**Signal and conventions.** Hartree atomic units are used, with frequencies quoted as energies ħω. A field κδ(t) kicks the Kohn–Sham ground state, and propagation yields the induced dipole κχ(t) along the field. The premises are response linear in κ, a record continuous in time, and finitely many real excitation frequencies ωₙ ≥ ω₁ > 0, with oscillator strengths fₙ > 0 that add up to the electron number N:

χ(t) = Σ (fₙ/ωₙ) sin ωₙt,  χ′(0) = N.

For Im z > 0 the polarisability is

α(z) = ∫₀^∞ χ(t) exp(izt) dt = Σ fₙ/(ωₙ² − z²),  (1)

with static value α₀ = Σ fₙ/ωₙ².

**What a window does.** A real window w(t) gives α_w(ω) = ∫₀^∞ w(t)χ(t) exp(iωt) dt and the strength function S(ω) = (2ω/π) Im α_w(ω). Writing the product of sines as a difference of cosines,

Im α_w(ω) = Σ (fₙ/2ωₙ)[K(ω − ωₙ) − K(ω + ωₙ)],

K(x) = ∫₀^∞ w(t) cos xt dt.

The spectrum is thus convolved with K. A sharp cutoff at T gives K = sin(xT)/x, with first zeros at x = ±π/T. The window exp(−γt) gives the Lorentzian γ/(x² + γ²), of full width 2γ at half maximum, and α_w(ω) = α(ω + iγ).

**Where the infinite record enters.** The last statement merges exp(−γt) exp(iωt) into exp(izt), with z = ω + iγ, and identifies the integral with (1). That step assumes an upper limit of infinity. A propagation that stops at T applies the exponential and the sharp cutoff together.

**Dropping the assumption.** The missing part of each term is

∫_T^∞ sin(ωₙt) exp(izt) dt = exp(izT)(ωₙ cos ωₙT − iz sin ωₙT)/(ωₙ² − z²),

since both sides have the same derivative with respect to T and vanish as T → ∞. Subtracting it from (1),

α_w(ω) = Σ [fₙ/(ωₙ² − z²)] [1 − exp(izT)(cos ωₙT − i(z/ωₙ) sin ωₙT)].  (2)

The correction is of first order in |exp(izT)| = exp(−γT). No expansion was made, so no higher order follows.

**The corrected line.** Ending the integral for K at T gives

K(x) = [γ − exp(−γT)(γ cos xT − x sin xT)]/(x² + γ²).

The peak falls by the fraction exp(−γT), and a ripple of period 2π/T appears, with envelope exp(−γT)/√(x² + γ²). This envelope exceeds the Lorentzian for |x| > γ√(exp(2γT) − 1), where the troughs of K are negative.

**The tail and the f-sum.** For the infinite record, α(z) ≈ −N/z² at large ω gives the tail S ≈ 4Nγ/(πω²). The correction in (2) instead leads with −iχ(T) exp(izT)/z, which adds to S the undecaying term −(2/π)χ(T) exp(−γT) cos ωT.

For any window smooth on [0, T] and zero afterwards, put g = wχ. Integrating over ω, and then by parts in t,

∫₀^Ω S dω = (2/π)∫₀^T g′(t) [sin(Ωt)/t] dt − (2/π)g(T) sin(ΩT)/T.

By Dirichlet's integral the first term tends to g′(0) = w(0)N. With w(0) = 1 the sum therefore converges to N if g(T) = 0. Otherwise it keeps oscillating about N with amplitude 2|g(T)|/(πT).

**The static reading.** Set ω = 0 in (2) and introduce the positive weights pₙ = fₙ/(ωₙ²α₀), which add up to 1. Then α_w(0) = α₀(1 + δ_damp + δ_cut), with

δ_damp = −Σ pₙ γ²/(ωₙ² + γ²),

δ_cut = −exp(−γT) Σ pₙ ωₙ(ωₙ cos ωₙT + γ sin ωₙT)/(ωₙ² + γ²).  (3)

The infinite record has δ_damp alone, which vanishes as γ → 0. At finite T the same limit leaves δ_cut = −Σ pₙ cos ωₙT, which does not decay with T.

**Choosing γ.** The bracket in (3) is at most √(ωₙ² + γ²) in magnitude, so |δ_cut| ≤ exp(−γT). Also |δ_damp| ≤ γ²/ω₁². The total relative error is therefore bounded by

B = γ²/ω₁² + exp(−γT).

B is convex in γ, and its derivative vanishes where γT exp(γT) = (ω₁T)²/2. The bound is thus smallest at

γ* = W((ω₁T)²/2)/T,

with W the principal branch of the Lambert function.

**Size for a model of CH₄.** Represent the valence electrons of this process gas by two poles with assumed parameters: f₁ = 2 at 12 eV and f₂ = 6 at 25 eV. The results below are the model's. Its static polarisability is α₀ = 17.4 atomic units. A record of T = 10 fs gives:

| γ (eV) | γT | δ_damp (%) | δ_cut (%) | B (%) |
|---|---|---|---|---|
| 0.2 | 3.04 | −0.0190 | −0.966 | 4.82 |
| 0.505 (γ*) | 7.68 | −0.121 | −0.00943 | 0.224 |
| 1 | 15.2 | −0.473 | −5.21 × 10⁻⁶ | 0.694 |

At γ = 0.2 eV the finite-record correction is 51 times the damping error, and the reading is 17.2 atomic units. The two poles partly cancel here, because cos ω₁T = 0.995 and cos ω₂T = −0.951. The limit that holds whatever the phases is exp(−γT) = 4.79 %.

At γ = 1 eV the damping error dominates instead. The choice γ* gives the smallest total error of the three, −0.131 %, with a Lorentzian width 2γ* = 1.01 eV.

Compared with the bound B, the model's total error in the static reading is smaller at every γ plotted, here for the fixed record of T = 10 fs. The finite-record part |δ_cut| dominates at weak damping and falls essentially as exp(−γT), until |δ_damp|, which grows nearly as γ², takes over. The total error has its minimum between these regimes, somewhat below the value γ* = 0.505 eV that minimises B.

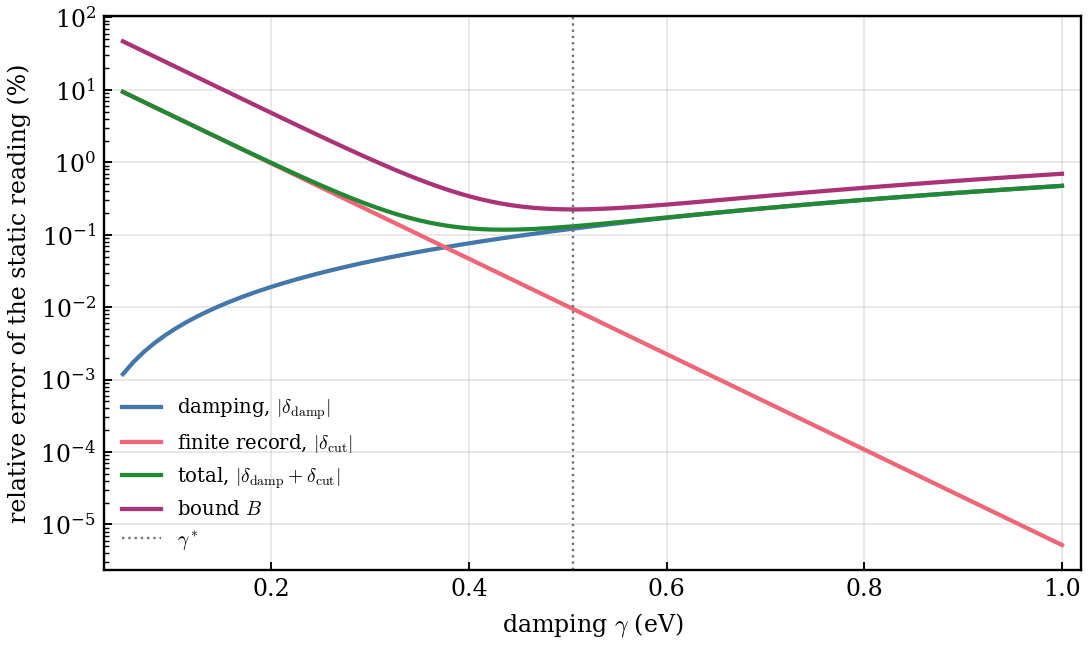

